\section*{Independent neighbours in the etch selectivity of AlInP}

\subsection*{Model and uncorrected result}

Al$_x$In$_{1-x}$P dissolves in HCl of fixed composition and temperature $T$. Model premises:
\begin{itemize}
\item Cations leave a (001) surface one at a time, layer by layer, in an order that does not depend on composition.
\item The waiting time before a removal depends on $z$ neighbouring cation sites. Site $i$ has $s_i=1$ for Al and $s_i=0$ for In, with $\langle s_i\rangle=x$.
\item Each Al neighbour multiplies the mean waiting time by $b=e^{-E/k_BT}$. With $E>0$, Al speeds up removal.
\item The time $\tau_0$ for a site with In neighbours alone is the same in all alloys, whichever cation is removed.
\end{itemize}

For a given neighbourhood the mean waiting time is
\begin{equation}
t(s_1,\dots,s_z)=\tau_0\prod_{i=1}^{z}b^{s_i}
=\tau_0\prod_{i=1}^{z}\bigl[1-(1-b)s_i\bigr],
\label{eq:time}
\end{equation}
since $s_i$ is 0 or 1. Sequential times add. Over many removals the total time per cation tends to $\langle t\rangle$, so the rate, counted in cations per unit time, is $R=1/\langle t\rangle$. If the sites are occupied independently, the average of the product is the product of the averages:
\begin{equation}
\frac{R(x)}{R(0)}=q^{-z},\qquad q=1-x+xb .
\label{eq:random}
\end{equation}
The selectivity of alloy 2 over alloy 1 is $S=R(x_2)/R(x_1)$, which gives $S_0=(q_1/q_2)^z$.

\subsection*{Where the assumption enters}

Independence enters at one step, the factorisation of $\langle\prod_i b^{s_i}\rangle$. The composition $x$ fixes $\langle s_i\rangle$ but not the joint probabilities. Two alloys of equal $x$ can therefore etch at different rates within the same model.

\subsection*{First correction}

Write $s_i=x+\delta_i$ with $\langle\delta_i\rangle=0$. Each factor in (\ref{eq:time}) becomes $q-(1-b)\delta_i$. Expanding the product and averaging gives
\begin{equation}
\frac{\langle t\rangle}{\tau_0}=q^z+(1-b)^2q^{z-2}\sum_{i<j}\langle\delta_i\delta_j\rangle+\cdots ,
\label{eq:expand}
\end{equation}
where the dots stand for averages over three or more different sites. The terms linear in $\delta_i$ vanish.

Define the pair correlation $\alpha_{ij}$ by
\begin{equation}
\langle\delta_i\delta_j\rangle=\alpha_{ij}\,x(1-x).
\end{equation}
The probability that $j$ is Al, given that $i$ is Al, is then $x+\alpha_{ij}(1-x)$. Positive $\alpha_{ij}$ means that like cations group together.

Now take $z=4$: the neighbours that count are the four nearest cations in the next cation layer. They form a square. Its four edges join nearest-neighbour cation sites, and its two diagonals join second neighbours. Let the edges have mean correlation $\alpha$ and the diagonals none. The pair sum is $4\alpha x(1-x)$, and
\begin{equation}
\frac{\langle t\rangle}{\tau_0}=q^4\,(1+4\alpha\kappa),\qquad
\kappa=\frac{x(1-x)(1-b)^2}{q^2},
\label{eq:corrected}
\end{equation}
provided the averages over three and four sites vanish. To first order in $\alpha$,
\begin{equation}
\frac{R(x)}{R(0)}\simeq q^{-4}\,(1-4\alpha\kappa).
\label{eq:first}
\end{equation}
The reference $R(0)$ has no correction, because $x(1-x)=0$ there. Grouping of like cations lowers the rate, since $\kappa>0$ for $0<x<1$.

\subsection*{An alloy that meets the premises}

Tile each cation layer with pairs of nearest neighbours laid like bricks: pairs lie along rows, and successive rows are shifted by one site. Every square then holds one complete pair and two sites from two other pairs. Let different pairs be independent, and give the two sites of a pair the joint probability
\begin{equation}
P(s,s')=p(s)\,p(s')\left[1+\gamma\,\frac{(s-x)(s'-x)}{x(1-x)}\right],
\end{equation}
with $p(1)=x$ and $p(0)=1-x$. One pair per square contributes $\gamma x(1-x)$ to the pair sum, so $\gamma=4\alpha$. The averages over three and four sites vanish, since each contains an independent site with $\langle\delta\rangle=0$. Equation (\ref{eq:corrected}) is therefore exact for this alloy.

For unlike cations the bracket is $1-\gamma$. Probabilities stay non-negative for $0\le\gamma\le1$, that is, for $0\le\alpha\le1/4$. At the upper limit both sites of a pair hold the same species.

\subsection*{Which composition is most sensitive}

Setting $d\kappa/dx=0$ gives $1-x(1+b)=0$, hence
\begin{equation}
x^*=\frac{1}{1+b},\qquad
\kappa_{\max}=\frac{(1-b)^2}{4b}=\sinh^2\!\frac{E}{2k_BT}.
\label{eq:max}
\end{equation}
Below $x^*$, $\kappa$ rises with $x$. The correction vanishes as $E\to0$, where the neighbours no longer affect the waiting time.

\subsection*{Size for AlInP in HCl}

Take $T=298$ K and alloys with $x_1=0.3$ and $x_2=0.6$. The energy $E=40$ meV and the correlation $\alpha=0.05$ are assumed model parameters. The numbers below belong to this model.

The time factor per Al neighbour is $b=0.211$. The remaining steps are:
\begin{center}
\begin{tabular}{lcc}
 & alloy 1 & alloy 2\\
\hline
$q$ & 0.763 & 0.526\\
$R(x)/R(0)$, independent sites & 2.95 & 13.0\\
$\kappa$ & 0.225 & 0.540\\
$4\alpha\kappa$ & 0.0449 & 0.108
\end{tabular}
\end{center}
The most sensitive composition is $x^*=0.826$, with $\kappa_{\max}=0.740$. Both alloys lie below it, so $\kappa_2>\kappa_1$.

For correlations $\alpha_1$ and $\alpha_2$ in the two alloys, (\ref{eq:corrected}) gives
\begin{equation}
\frac{S}{S_0}=\frac{1+4\alpha_1\kappa_1}{1+4\alpha_2\kappa_2}
\simeq1+4\alpha_1\kappa_1-4\alpha_2\kappa_2 .
\label{eq:selectivity}
\end{equation}
Independent sites give $S_0=4.42$. The relative change of $S$ depends on which alloy is correlated:
\begin{center}
\begin{tabular}{lcc}
correlated alloy & first order (\%) & full ratio (\%)\\
\hline
both, equal $\alpha$ & −6.30 & −5.69\\
alloy 2 alone & −10.8 & −9.74\\
alloy 1 alone & 4.49 & 4.49
\end{tabular}
\end{center}

With equal $\alpha$ in both alloys, the selectivity falls from 4.42 to 4.14 in first order and to 4.17 with the full ratio. The two corrections partly cancel because they have the same sign in both rates. The full change is
\begin{equation}
\frac{S}{S_0}-1=\frac{4\alpha(\kappa_1-\kappa_2)}{1+4\alpha\kappa_2},
\end{equation}
so the first-order term overstates the drop by the factor $1+4\alpha\kappa_2=1.11$.

The size of this drop grows with $\alpha$. At the limit $\alpha=1/4$ of the brick alloy it reaches 20.5\,\%. This bounds the reduction for equal, non-negative correlations in the two brick alloys, at the stated $E$, $T$ and compositions.

How far does the first-order selectivity stay close to the full ratio as the correlation grows? The plot shows both against the common $\alpha$ up to the brick-alloy limit, with $x_1=0.3$, $x_2=0.6$, $E=40$ meV and $T=298$ K held fixed. They leave $S_0$ with the same slope, but the first-order line then falls increasingly below the full ratio, and at $\alpha=1/4$ it gives 3.03 instead of 3.51.

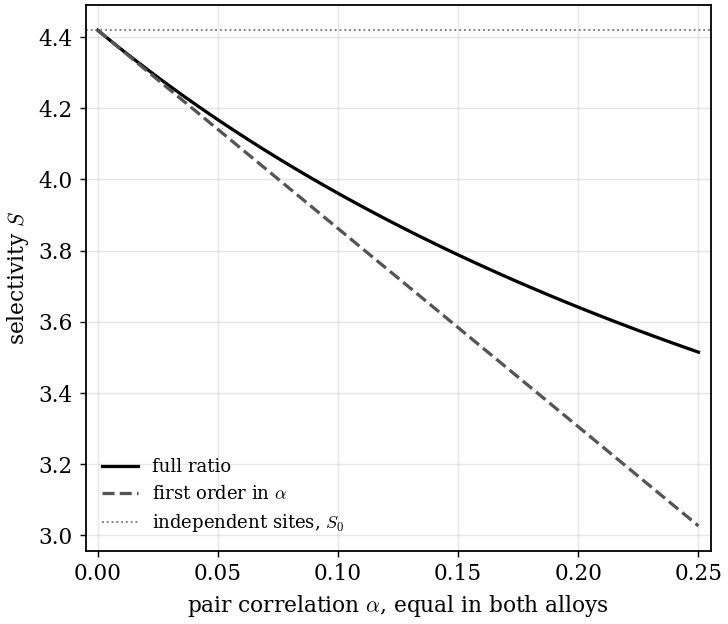

